# Cutoff scaling of the pad contact area

## Problem

A model pad, a linear elastic half-space with small surface slopes, is pressed on a rigid flat wafer without friction or adhesion. The nominal pressure is $p_0$ = 20 kPa. The pad's height $h$ is an isotropic Gaussian field with $\langle h^2\rangle=\int C\,d^2q$ and

$$C(q)=\begin{cases}C_0, & q<q_0,\\ C_0\,(q/q_0)^{-2(1+H)}, & q_0\le q\le q_1,\\ 0, & q>q_1,\end{cases}$$

where $0<H<1$. Assumed parameters:

- plane-strain modulus $E^*$ = 200 MPa;
- Hurst exponent $H$ = 0.8;
- plateau $C_0$ = 3000 µm⁴;
- roll-off wavelength $2\pi/q_0$ = 300 µm.

Plastic flow is taken to erase all wavelengths below $2\pi/q_1$ = 300 nm. The remaining roughness deforms elastically.

(a) In Persson's diffusion model, derive how the light-load contact fraction $a$ (real over nominal area) scales with $q_1$ at fixed $p_0$, $C_0$, $q_0$.

(b) Evaluate $a$ and the mean real pressure $p_r$.

(c) Repeat for a measurement that resolves wavelengths down to 3 µm.

## Solution

**(a) Slope.** With $\zeta=q_1/q_0$, the mean square slope $g^2=\langle|\nabla h|^2\rangle$ is

$$g^2=2\pi\int_0^{q_1}q^3C\,dq=2\pi C_0q_0^4\left[\frac14+\frac{\zeta^{2(1-H)}-1}{2(1-H)}\right].$$

Collecting the constants,

$$g^2=B\left[\zeta^{2(1-H)}-\frac{1+H}{2}\right],\qquad B=\frac{\pi C_0q_0^4}{1-H}.\tag{1}$$

**Pressure variance.** Flattening a mode of amplitude $h_q$ on a half-space takes a pressure amplitude $E^*qh_q/2$. Summing over modes, the variance in full contact is $V=E^{*2}g^2/4$.

**Area.** Let $P(p,V)\,dp$ be the fraction of nominal area in contact at local pressure between $p$ and $p+dp$. The model's premise is that $P$ diffuses as modes are added, and that contact is lost at $p=0$:

$$\frac{\partial P}{\partial V}=\frac12\frac{\partial^2P}{\partial p^2},\qquad P(0,V)=0,\qquad P(p,0)=\delta(p-p_0).$$

An image source at $-p_0$ gives

$$P=\frac{1}{\sqrt{2\pi V}}\left\{\exp\left[-\frac12\frac{(p-p_0)^2}{V}\right]-\exp\left[-\frac12\frac{(p+p_0)^2}{V}\right]\right\}.$$

The load is conserved, $\int_0^\infty pP\,dp=p_0$, so $p_r=p_0/a$, with

$$a=\int_0^\infty P\,dp=\operatorname{erf}x,\qquad x=\frac{\sqrt2\,p_0}{E^*g}.$$

At light load, $x\ll1$, $\operatorname{erf}x\approx2x/\sqrt\pi$ and

$$a\approx\sqrt{\frac8\pi}\,\frac{p_0}{E^*g},\qquad p_r\approx\sqrt{\frac\pi8}\,E^*g.\tag{2}$$

If also $\zeta^{2(1-H)}\gg1$, the power dominates the bracket in (1):

$$\boxed{a\approx\sqrt{\frac{8}{\pi B}}\,\frac{p_0}{E^*}\left(\frac{q_1}{q_0}\right)^{-(1-H)},\qquad p_r\propto q_1^{\,1-H}.}\tag{3}$$

**(b)** The wavevectors are $q_0$ = 0.0209 µm⁻¹ and $q_1$ = 20.9 µm⁻¹, so $\zeta$ = 1000. From (1):

$B$ = π (3000 µm⁴)(0.0209 µm⁻¹)⁴/(1 − 0.8) = 0.00907,

$g^2$ = 0.00907 × (15.85 − 0.90) = 0.136, so $g$ = 0.368.

Then $x$ = 3.84 × 10⁻⁴, which meets the light-load condition. From (2):

$a$ = $\sqrt{8/\pi}$ (0.020 MPa)/(200 MPa × 0.368) = 0.0433 %,

$p_r$ = $\sqrt{\pi/8}$ (200 MPa)(0.368) = 46.1 MPa.

The power law (3) gives $a$ = 0.0421 %, lower than (2) by 2.9 % of its value.

**(c)** The measurement truncates the same spectrum at $\zeta$ = 100. Equations (1) and (2) give:

| Shortest wavelength | $g$ | $a$ (%) | $p_r$ (MPa) |
|---|---|---|---|
| 3 µm | 0.221 | 0.0721 | 27.8 |
| 300 nm | 0.368 | 0.0433 | 46.1 |

Resolving the roughness down to the plastic cutoff lowers the predicted area, and raises the real pressure, by a factor of 1.66. The power law (3) gives 1.58; the difference comes from the constant term in the bracket of (1).

The contact fraction falls as shorter wavelengths are included, and approaches the power law (3) slowly from above. The plot compares $a=\operatorname{erf}x$, with $g$ from (1), and the power law as functions of the cutoff ratio $\zeta$, at $p_0$ = 20 kPa, $H$ = 0.8 and fixed $E^*$, $C_0$ and $q_0$. The power law is too low by 7.4 % at the limit of the measurement, $\zeta$ = 100, and by 2.9 % at the plastic cutoff, $\zeta$ = 1000.

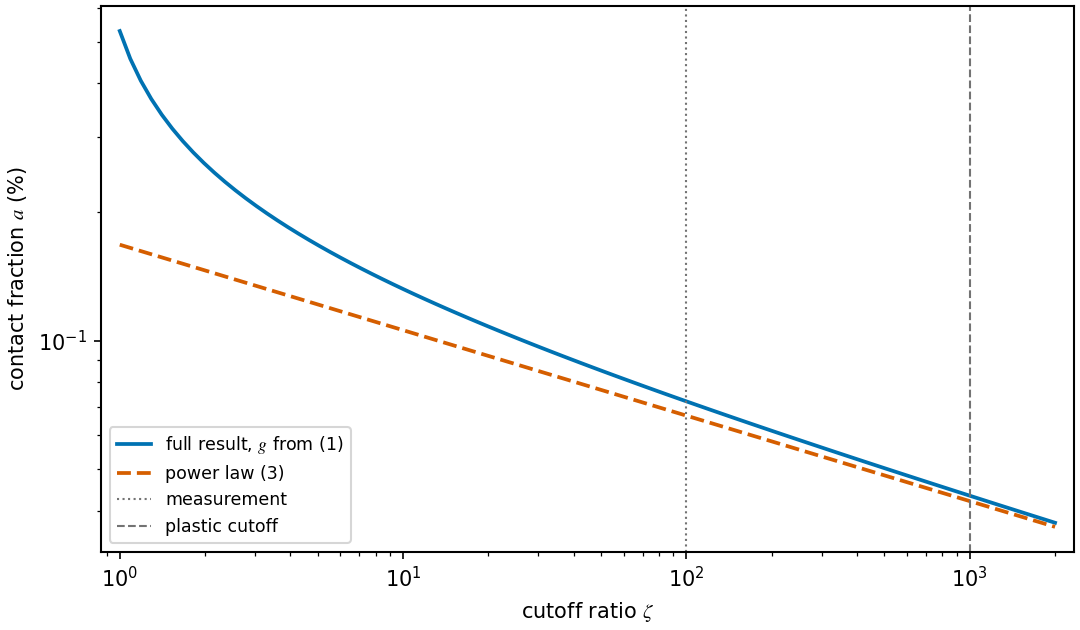

Resolution finer than 300 nm changes neither $a$ nor $p_r$, since the model pad has $C=0$ for $q>q_1$.